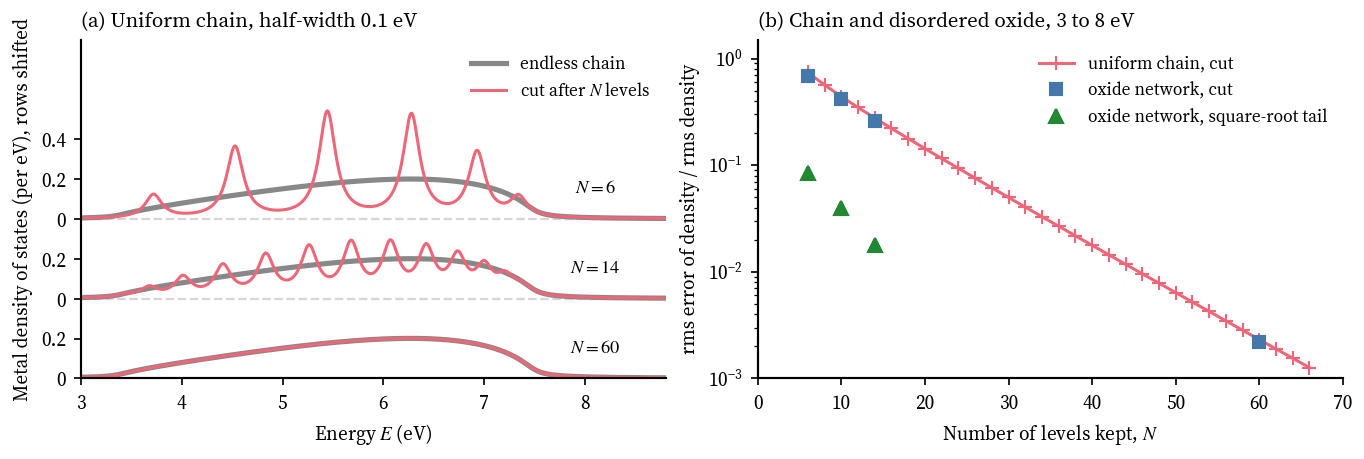

Suppose you want the electronic density of states at one metal atom in a large, disordered oxide. The recursion method rewrites the atom's surroundings as a chain: the atom comes first, and each member, called a level, couples only to its neighbours. You can compute only so many levels. What happens where you stop?

Start at the top left, with the simplest chain, in which all levels are alike. The grey curve is the endless chain. The salmon curve keeps six levels, and you can count its peaks: one for each state of a six-member chain. A finite chain has standing waves, like a string with a fixed end.

Go down one row. With fourteen levels, the peaks near 6 eV are about 0.4 eV apart. Each has a half-width of 0.1 eV, so a full width of 0.2, and we still see ripples. Now predict the bottom row. With sixty levels the spacing shrinks to roughly $0.4 \times 14/60 \approx 0.09$ eV, less than half the width of a peak. The peaks merge, and salmon covers grey.

The right panel tells the same story as an echo. A wave leaves the first atom, reflects at the cut and returns. The broadening damps it on the way, so each extra level weakens the echo by nearly the same factor. That is why the salmon line is almost straight on a logarithmic axis. Find where it crosses $10^{-1}$ and $10^{-2}$: that horizontal distance is the price of one more decimal place. Halve the broadening and, in the middle of the band, the price doubles.

Now add disorder. The blue squares come from a model network of 27,000 metal atoms, not a particular material, with errors taken over twelve sites. Its chain has couplings that vary from level to level, yet the squares lie close to the line. The uniform chain, given the network's average couplings, already tells you how strong the echo is.

So can we silence the echo without computing more levels? The green triangles show one way. Instead of cutting the chain, we attach an endless uniform one, whose effect is known in closed form: it costs two square roots per energy. Most of the wave now runs on and never returns. Some still reflects, because the true continuation is not perfectly uniform. It is the same idea as ending a cable in a matched load.

To see what this buys, put your finger on the lowest triangle, at fourteen levels. Move right until you meet the salmon line, then drop to the axis. The distance you moved sideways is the number of levels the tail has saved you, and it is larger than the number you computed.